Dear colleague,

Your thru–reflect–line (TRL) calibration uses one air-filled coaxial line whose length exceeds that of the thru by $L$ = 15 mm. In which direction, and by how much, does its usable band move if you change the length, the filling, the connector reflection, the loss or the impedance? Each answer follows from one formula for the calibration error.

## Premises and conventions

The line carries a single TEM mode that varies as $e^{i\omega t-\gamma z}$, with $\gamma=\alpha+i\beta$. Its filling is non-magnetic and has a frequency-independent relative permittivity $\varepsilon$, assumed to be 1 for air, so that $\beta=2\pi f\sqrt{\varepsilon}/c$. I write $\theta=\beta L$ for the excess phase and $A=\alpha L$ for the excess attenuation in nepers, with $A=0$ unless I say otherwise. The reference planes lie at the middle of the thru, and scattering parameters refer to the real nominal line impedance $Z_0$.

With $a_j$ the incident and $b_j$ the outgoing wave at port $j$, the cascade matrix $T$ of a two-port is defined by

$$
\begin{pmatrix}b_1\\a_1\end{pmatrix}=T\begin{pmatrix}a_2\\b_2\end{pmatrix},\qquad
T=\frac{1}{S_{21}}\begin{pmatrix}S_{12}S_{21}-S_{11}S_{22}&S_{11}\\-S_{22}&1\end{pmatrix}.
$$

The matrices of cascaded two-ports multiply, and the ideal line has $\Lambda=\mathrm{diag}(e^{-\gamma L},e^{\gamma L})$. Between your analyser and the reference planes lie two invertible error boxes, $X$ and $Y$, which I take to be the same for all standards.

I take the thru as ideal and give the line one small flaw, a badly mated connector at its port-1 end. The flaw produces an input reflection $S_{11}=r$ and changes the other scattering parameters by amounts of the same order. The line then has the matrix $T_L=\Lambda+E$, with $E_{12}=re^{\gamma L}$ to first order. I work to first order in $E$, on the premise that its entries are small against the separation $|2\sinh\gamma L|$ of the eigenvalues of $\Lambda$.

## The error and the band

The thru reads $M_T=XY$ and the line reads $M_L=XT_LY$, so that

$$
P=M_LM_T^{-1}=XT_LX^{-1}.
$$

For $E=0$ the columns of $X$ are eigenvectors of $P$. TRL therefore takes the eigenvectors of the measured $P$ as the columns of $X$ and fixes their relative scale with the reflect standard. I assume that the eigenvalues are assigned to the right waves and that the reflect gives the right scale when $E=0$.

With the flaw present, the eigenvectors of $P$ are $X$ times those of $T_L$, which I write as $(1,w)^{\mathsf T}$ and $(v,1)^{\mathsf T}$. To first order their eigenvalue equations give $E_{21}+e^{\gamma L}w=e^{-\gamma L}w$ and $e^{-\gamma L}v+E_{12}=e^{\gamma L}v$, whence

$$
v=\frac{E_{12}}{2\sinh\gamma L},\qquad w=-\frac{E_{21}}{2\sinh\gamma L}.
$$

The calibration delivers $XV\,\mathrm{diag}(k,1)$ in place of $X$, where $V$ has these two vectors as columns and $k=1+O(E)$. A load of reflection coefficient $\Gamma$ presents the wave vector $(\Gamma,1)^{\mathsf T}$ to the true box. Applying the inverse of the estimated box gives the corrected reading

$$
\hat\Gamma=\frac1k\,\frac{\Gamma-v}{1-w\Gamma}.
$$

A matched load thus reads $-v$ to first order. The modulus of this reading, the residual directivity at port 1, is my measure $D$ of the calibration error:

$$
\hat\Gamma\big|_{\Gamma=0}=-\frac{r}{1-e^{-2\gamma L}},\qquad
D=\frac{|r|\,e^{A}}{2\sqrt{\sinh^2A+\sin^2\theta}}. \tag{1}
$$

For a lossless line this becomes

$$
D=\frac{|r|}{2|\sin\theta|}. \tag{2}
$$

Take $|r|$ to be independent of frequency. The error is then least at odd multiples of $\pi/2$ and grows towards the multiples of $\pi$, where the two eigenvalues of $\Lambda$ coincide and cease to single out two directions.

Call a frequency usable if $D\le D_{\max}$, and define the phase margin $p$, between $0$ and $\pi/2$, by

$$
\sin p=\frac{|r|}{2D_{\max}}. \tag{3}
$$

The usable windows are $n\pi+p\le\theta\le(n+1)\pi-p$, with $n=0,1,2,\dots$ Since $\theta$ is proportional to $f$, the first window has the edges and the frequency ratio

$$
f_-=\frac{p}{\pi}f_\pi,\qquad f_+=\frac{\pi-p}{\pi}f_\pi,\qquad
\rho=\frac{f_+}{f_-}=\frac{\pi-p}{p},\qquad f_\pi=\frac{c}{2L\sqrt\varepsilon}. \tag{4}
$$

Angles in the formulas are in radians, and I quote their values in degrees.

Our reference case has $p$ = 20° and an assumed flaw of $|r|$ = 0.002, so the error values below belong to this model. Equation (3) sets the tolerance at $D_{\max}$ = 0.00292, which is 2.92 times the error at the band centre. Your line has $f_\pi$ = 9.993 GHz, and its band runs from 1.110 to 8.883 GHz, with $\rho$ = 8. Each change below starts from this case and keeps $D_{\max}$ fixed.

## 1. You lengthen the line by 10 %

**Reasoning.** The length enters (2) through the product $fL$. Both edges must therefore fall by a common factor, by 10 % in a linear estimate, and $\rho$ must stay as it is. At a fixed frequency,

$$
\frac{\partial\ln D}{\partial\ln L}=-\theta\cot\theta ,
$$

which equals $-p\cot p$ at the lower edge and $+(\pi-p)\cot p$ at the upper edge. The upper edge thus responds with the opposite sign and $\rho$ times as strongly. The linear estimate multiplies the error by 0.904 at the old lower edge and by 1.77 at the old upper edge. Because $1/\sin\theta$ is convex between $0$ and $\pi$, both estimates must lie below the values from (2).

**Calculation.** With $L$ = 16.5 mm, (4) gives a band from 1.009 to 8.075 GHz, a fall of 9.09 % at each edge. At the old lower edge the error is multiplied by 0.913. At the old upper edge the phase has advanced to 176°, and the error is multiplied by 4.90. If you keep the old sweep, its upper end is out of tolerance.

## 2. You fill the line with a dielectric

Take a lossless filling with an assumed $\varepsilon$ = 2, and let the conductor diameters be chosen anew so that the impedance remains $Z_0$.

**Reasoning.** The phase contains the product $L\sqrt\varepsilon$, so the filling acts as a lengthening by the factor $\sqrt\varepsilon$. Both edges must fall to $1/\sqrt\varepsilon$ of their values, at unchanged $\rho$. The frequency $f_\pi$ falls with them, and it enters the old band once $\sqrt\varepsilon>\pi/(\pi-p)$, that is for $\varepsilon$ above 1.27.

**Calculation.** The edges fall by 29.3 %, to 0.7851 and 6.281 GHz. The eigenvalues now coincide at 7.066 GHz, a frequency that was usable with air.

## 3. You triple the length and use the second window

**Reasoning.** Tripling $L$ puts $\theta=3\pi/2$ at the frequency where $\theta$ was $\pi/2$, so the window $n=1$ is centred on the old band centre. Every window spans $\pi-2p$ in phase, and the phase now advances three times as fast with frequency. The width in hertz must therefore drop to one third. The frequency ratio of window $n$ is

$$
\rho_n=\frac{(n+1)\pi-p}{n\pi+p}=1+\frac{\pi-2p}{n\pi+p},
$$

which decreases with $n$, so the ratio must drop as well.

**Calculation.** With $L$ = 45 mm the second window runs from 3.701 to 6.292 GHz, about the same centre of 4.997 GHz. Its width is 2.59 GHz, against 7.77 GHz before, and its ratio is $\rho_1$ = 1.70.

## 4. You halve or double the connector reflection

**Reasoning.** By (3), $\sin p$ is proportional to $|r|$. If the sine is replaced by its argument, halving $|r|$ halves $p$ and doubles $\rho+1=\pi/p$, which predicts $\rho$ = 17. Doubling $|r|$ predicts $\rho$ = 3.50 in the same way. The arcsine is convex between $0$ and $1$ and vanishes at zero, so the margin in fact shrinks to less than half in the first case and more than doubles in the second. The first estimate must therefore be too low and the second too high. Since $f_-+f_+=f_\pi$, the two edges move by equal amounts in opposite directions.

**Calculation.** Halving gives $p$ = 9.85° and $\rho$ = 17.3, with each edge moving outwards by 0.564 GHz. Doubling gives $p$ = 43.2° and $\rho$ = 3.17, with each edge moving inwards by 1.29 GHz. The window shrinks to its centre when $|r|=2D_{\max}$, which is 2.92 times the reference flaw. Equation (3) contains the quotient $|r|/D_{\max}$, so halving your tolerance has the same effect on the band as doubling the flaw.

## 5. You give the line a small loss

Take an assumed, frequency-independent attenuation of $A$ = 0.01 Np, with $\beta$, $Z_0$ and $r$ unchanged.

**Reasoning.** Loss enters (1) in two places. It separates the eigenvalues through $\sinh^2A$, which is of second order in $A$, and it multiplies the error by $e^A$, which is of first order. To second order, $\ln D$ at the edges changes by $A-A^2/(2\sin^2p)$. For $A\ll2\sin^2p$ the error there therefore rises by the fraction $A$, and the band must narrow. To restore the tolerance, the sine of the edge phase has to rise by the same fraction, so that

$$
\Delta p\simeq A\tan p,\qquad \Delta\rho\simeq-\frac{\pi A\tan p}{p^2}.
$$

This predicts a margin larger by 0.209° and a ratio smaller by 0.0938.

**Calculation.** Setting $D=D_{\max}$ in (1) and using (3) gives the new margin $p_A$, which replaces $p$ in (4):

$$
\sin^2p_A=e^{2A}\sin^2p-\sinh^2A .
$$

The margin grows by 0.201°, and the ratio falls by 0.0895 to 7.91.

Now move the same flaw to the far end of the line. Port 1 sees it after a round trip, as $re^{-2\gamma L}$, which leaves the lossless band as it was and multiplies the lossy $D$ by $e^{-2A}$. The factor $e^A$ in (1) becomes $e^{-A}$, so the first-order response must reverse its sign. The edge condition is now

$$
\sin^2p_A=e^{-2A}\sin^2p-\sinh^2A ,
$$

and the ratio rises to 8.10. The position of the flaw thus decides whether a small loss narrows or widens the band for the port-1 error.

## 6. You replace the flaw by an impedance error

Let the connector be perfect, and let the lossless line have a uniform real impedance $Z$ that exceeds $Z_0$ by 1 %. Write $g=(Z-Z_0)/(Z+Z_0)$.

**Reasoning.** The eigenvectors of a uniform line are its two travelling waves, and these do not depend on its length. The calibration therefore refers all reflections to $Z$, and a load of impedance $Z_0$ must read $(Z_0-Z)/(Z_0+Z)=-g$. I predict a negative reading of about half the fractional impedance error, with no growth towards $\theta=0$ or $\theta=\pi$.

**Calculation.** The two impedance steps reflect $g$ and $-g$, and the second is seen after a round trip. To first order, therefore,

$$
r=g\left(1-e^{-2\gamma L}\right).
$$

The bracket cancels the denominator in (1), leaving $\hat\Gamma=-g$ wherever the eigenvalues are distinct. This gives $D$ = 0.00498, or 1.70 times the tolerance, so no frequency is usable, whatever the length. To meet the tolerance you need $g\le D_{\max}$, which limits the excess of $Z$ over $Z_0$ to 0.586 %. Here $|r|$ is itself proportional to $|\sin\theta|$, so the premise of a frequency-independent $|r|$, on which the windows rest, is not met.

## The responses side by side

| Case | $f_-$ (GHz) | $f_+$ (GHz) | $f_+/f_-$ |
|---|---|---|---|
| Reference | 1.11 | 8.88 | 8 |
| Line longer by 10 % | 1.01 | 8.08 | 8 |
| Filling with $\varepsilon$ = 2 | 0.785 | 6.28 | 8 |
| Triple length, second window | 3.70 | 6.29 | 1.70 |
| Flaw halved | 0.547 | 9.45 | 17.3 |
| Flaw doubled | 2.40 | 7.60 | 3.17 |
| Loss, flaw at the near end | 1.12 | 8.87 | 7.91 |
| Loss, flaw at the far end | 1.10 | 8.89 | 8.10 |

Within the first window, length and permittivity act through $f_\pi$: they move both edges by a common factor and preserve the ratio. The flaw and the loss act through the margin: they move the edges in opposite directions about a fixed centre and change the ratio. To cover a band from $f_-$ to $f_+$ with one lossless air line under these premises, with the band edges at the window edges, you therefore need $L=c/[2(f_-+f_+)]$ and a flaw no larger than $|r|=2D_{\max}\sin[\pi f_-/(f_-+f_+)]$.

Each trough of $D$ against frequency crosses the tolerance $D_{\max}$ = 0.00292 at the two edges of its band. The curves follow (2) for the lossless air line with $L$ = 15 mm and $|r|$ = 0.002, for the same line with the flaw halved or doubled, and for a line longer by 10 %, whose divergence at 9.08 GHz I have cut off. Changing the flaw lowers or raises the trough about a fixed centre, whereas lengthening the line keeps its depth and moves both edges down in frequency.

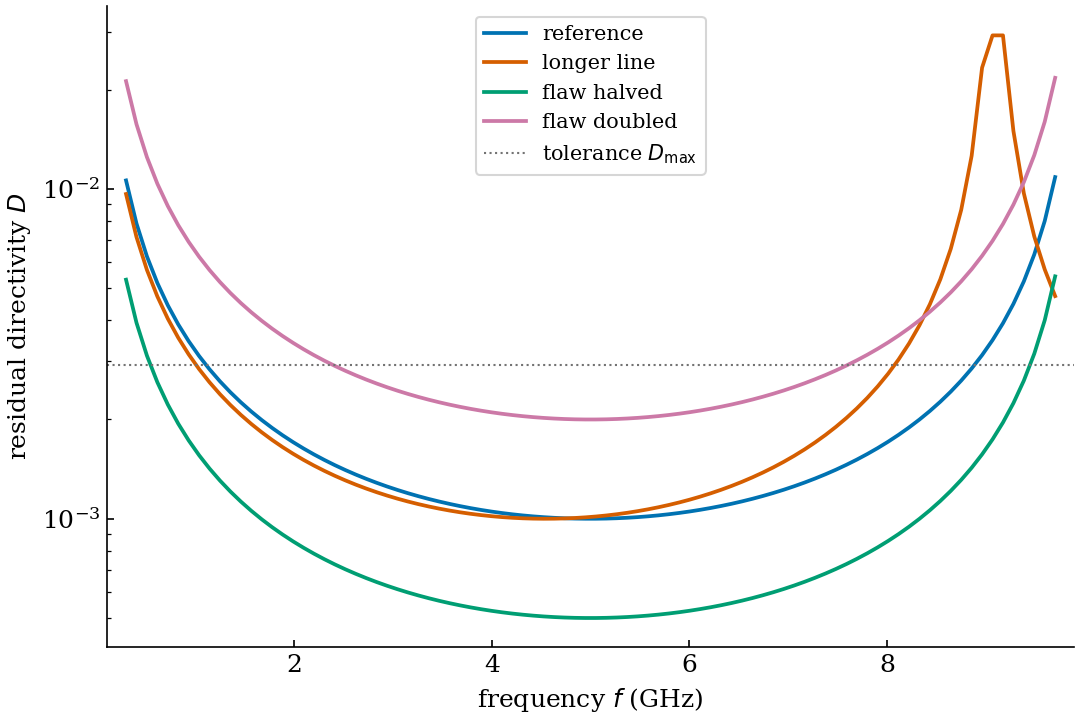

